# Six samples, spread over a longer time

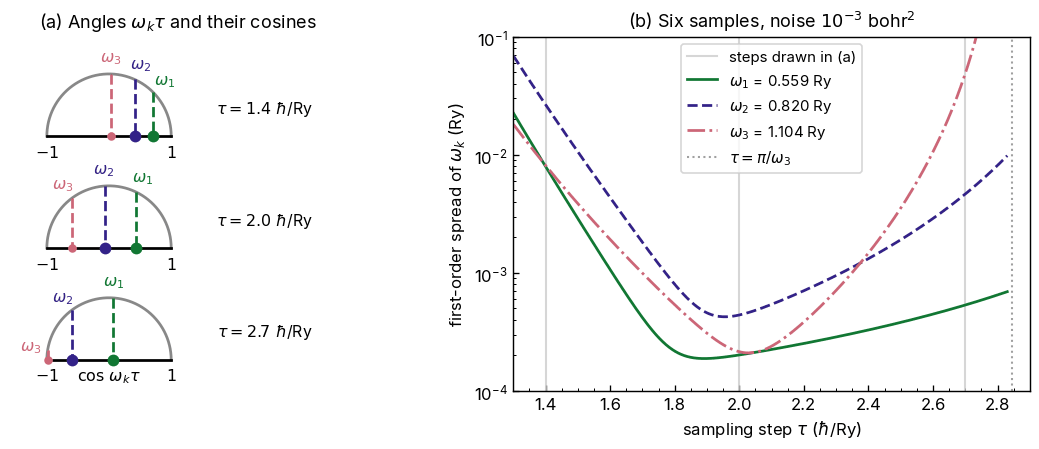

**Exercise**

A model molecule with two electrons and three excitations is kicked weakly, and its dipole is sampled six times, at $\tau, 2\tau, \dots, 6\tau$. Three undamped sine waves are fitted exactly to the samples. Independent errors of size $\sigma$ in the samples then give each frequency the spread

$$\Delta\omega_k=\frac{\sigma\,g_k}{A_k\,\tau\,\sin^2(\omega_k\tau)},$$

where $A_k$ is the fixed strength of the line and $g_k$ measures how much noise is amplified in separating it from the other two.

A student changes $\tau$ from 2.0 to 2.7 ħ/Ry, still with six samples.

1. The record is now 35% longer. What happens to the precision of each frequency?
2. For $\omega_3$, how much of the change comes from $\tau\sin^2(\omega_3\tau)$, and how much is left for $g_3$?
3. What in panel (a) accounts for the change in $g_3$?

**Solution**

1. Follow the curves in (b) between the second and third grey lines. All three end higher, so every frequency becomes less precise. For $\omega_3$ the spread goes from about $2\times10^{-4}$ to $5\times10^{-2}$ Ry, a factor of about 250. Yet this step still lies left of the dotted line, so the usual sampling limit is respected.

2. The height of a dashed stem in (a) is $\sin(\omega_k\tau)$. For $\omega_3$ it shrinks from 0.80 to 0.16, which contributes
$$\frac{2.0}{2.7}\left(\frac{0.80}{0.16}\right)^2\approx 19.$$
That leaves $250/19\approx13$ for $g_3$.

3. In the bottom drawing, the right half of the axis is almost empty. Isolating $\omega_3$ takes a polynomial in the cosine that is 1 at its dot and 0 at the other two. Beyond the last dot nothing holds it down, so it grows large there and amplifies noise.

A longer duration alone does not guarantee sharper frequencies. Stretching the same six samples can ruin a line before the sampling limit is reached. The factor 250 is itself only a guide: a spread of 0.05 Ry nearly equals the distance from $\omega_3$ to $\pi/\tau=1.16$ Ry, too large for a first-order formula.